## Does a higher ion flux even out the native-oxide delay in a timed tantalum etch?

I model Ta₂O₅ on tantalum in a chlorine plasma. The oxide is 2 nm thick at site A and 0.2 nm thicker at site B. Both sites receive an ion flux of 10¹⁶ cm⁻² s⁻¹ for 60 s.

My assumed parameters are:

- oxide: 1.1 × 10²² formula units per cm³, with 0.02 formula units sputtered per ion
- metal: 5.5 × 10²² atoms per cm³, with 0.5 atoms removed per ion once the oxide is gone

What happens to the delay, the metal depth and the depth difference if I make one of these changes?

1. Double the ion flux, with the metal yield per ion fixed.
2. Double the ion flux, with the metal rate held at its starting value by the chlorine supply.
3. Raise the oxide yield alone by a factor 3/2.
4. Start with 3 nm of oxide at A, with B still thicker by the same amount.

---

### Answer

**The doubled flux halves the delay in both cases 1 and 2, but it reduces the depth difference only in case 2.**

Take constant rates, a sharp interface and no reoxidation. Let $n_o$ be the formula-unit density of the oxide, $Y$ its yield in formula units per ion, and $J$ the ion flux. An oxide of thickness $d$ holds $n_o d$ formula units per area, and the ions remove $YJ$ per area and time. Hence

$$t_b=\frac{n_o d}{YJ}=\frac{d}{R_{ox}},\qquad R_{ox}=\frac{YJ}{n_o}.$$

Metal etching at rate $R_m$ fills the remaining time. For $t>t_b$, the depth below the original oxide–metal interface is

$$z=R_m(t-t_b),\qquad \delta z=z_B-z_A=-\frac{R_m}{R_{ox}}\,\delta d .$$

The minus sign says that the site with thicker oxide ends up shallower.

### Reasoning first

The oxide difference becomes a time difference, which the metal rate turns into depth.

1. The time difference halves, but the metal rate doubles, so $\delta z$ stays put. With $R_m=Y_mJ/n_m$, where $Y_m$ and $n_m$ are the metal's yield and atomic density, the flux cancels:
$$\delta z=-\frac{Y_m n_o}{Y n_m}\,\delta d .$$
The depth itself more than doubles, because the rate doubles and the metal also starts etching earlier.
2. The time difference halves at an unchanged metal rate, so $\delta z$ halves. The depth grows by $R_m t_b/2$, with $t_b$ the original delay.
3. Delay and $\delta z$ both fall to 2/3 of their starting values, and the depth grows by $R_m t_b/3$.
4. The delay grows in proportion to $d$, and the depth falls. The difference $\delta d$ is the same, so $\delta z$ is too.

### Then the numbers

The starting rates are $R_{ox}=$ 0.182 nm/s and $R_m=$ 0.909 nm/s, which give an amplification $R_m/R_{ox}$ of 5. Delay and depth below refer to site A.

| Case | $t_b$ (s) | $z$ (nm) | $\delta z$ (nm) |
|---|---:|---:|---:|
| Start | 11 | 44.5 | −1 |
| 1. Flux doubled, metal yield fixed | 5.50 | 99.1 | −1 |
| 2. Flux doubled, metal rate fixed | 5.50 | 49.5 | −0.500 |
| 3. Oxide yield × 3/2 | 7.33 | 47.9 | −0.667 |
| 4. Thicker oxide at both sites | 16.5 | 39.5 | −1 |

Both sites break through before the etch ends in every case, so the depth formula applies throughout.

For fixed oxide properties, $\delta z$ is proportional to $R_m/J$. Raising the flux therefore evens out the depth if the metal rate rises by a smaller factor than the flux.

With the metal rate held at its starting value, $\delta z$ shrinks towards zero as the flux rises, whereas with the metal yield per ion fixed it stays at −1 nm. The curves show $\delta z$ against the ion flux relative to its starting value, for an oxide difference of 0.2 nm and an oxide yield of 0.02 formula units per ion.

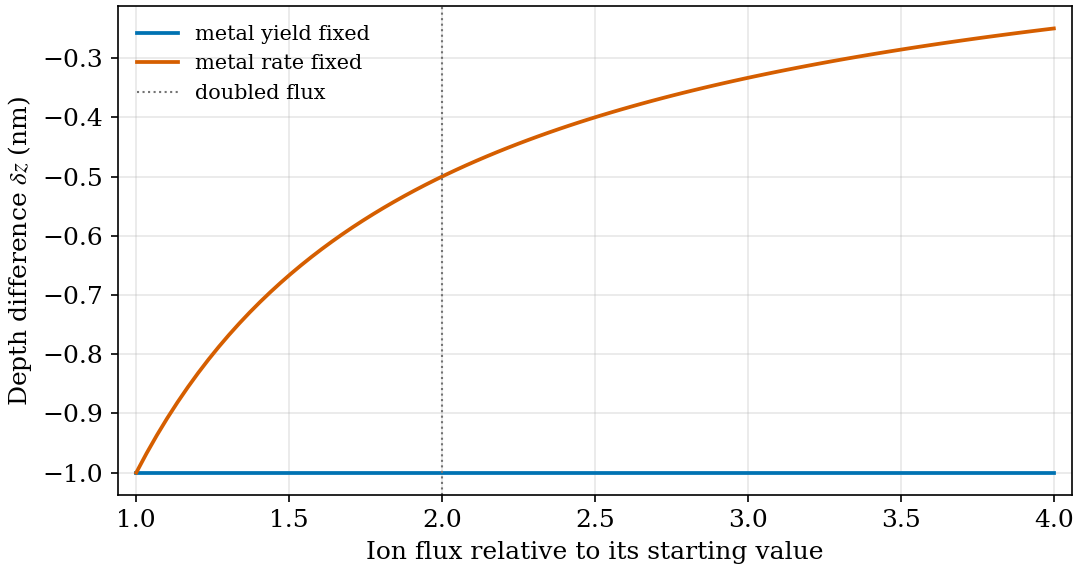

